For a donor electron in an ellipsoidal valley, effective-mass theory offers the 1s trial function $\exp\left[-\sqrt{(x^2+y^2)/a^2+z^2/b^2}\right]$, with $z$ along the heavy axis. Its size $a$ is optimised at every mass ratio $\gamma=m_t/m_l$ (transverse over longitudinal); its shape $\beta=b/a$ is either held fixed or optimised too. Energies are in effective Rydbergs, Ry\*, defined with $m_t$.

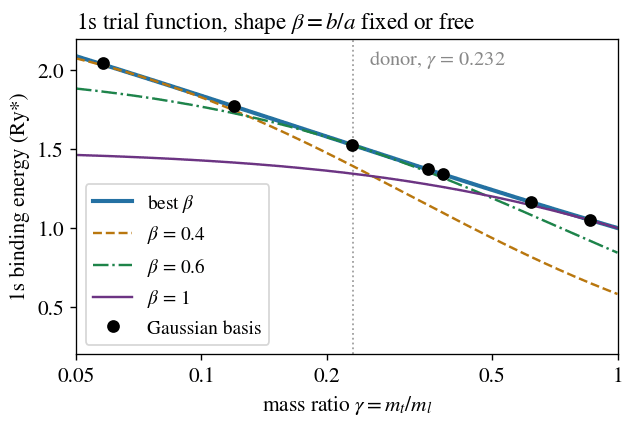

Each fixed-shape curve touches the blue envelope where its $\beta$ is optimal, and falls below it on either side. At contact the slopes agree as well, because the energy is stationary in $\beta$: a small error in shape costs binding only at second order.

This sets the tolerance of the search. On the dotted line, for a donor with masses close to diamond's, the green curve shows that the optimum lies near $\beta=0.6$. Read the drop from blue to orange there: it is the price of missing the optimum by 0.2. A miss of 0.02 should cost about a hundredth of that, roughly 0.001 Ry\*. The more flexible Gaussian basis gains about 0.002 Ry\* over the best trial function at this mass ratio. Beyond the second decimal of $\beta$, then, improve the function's form, not the search.

Cost: the calculation behind this took 0.04 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
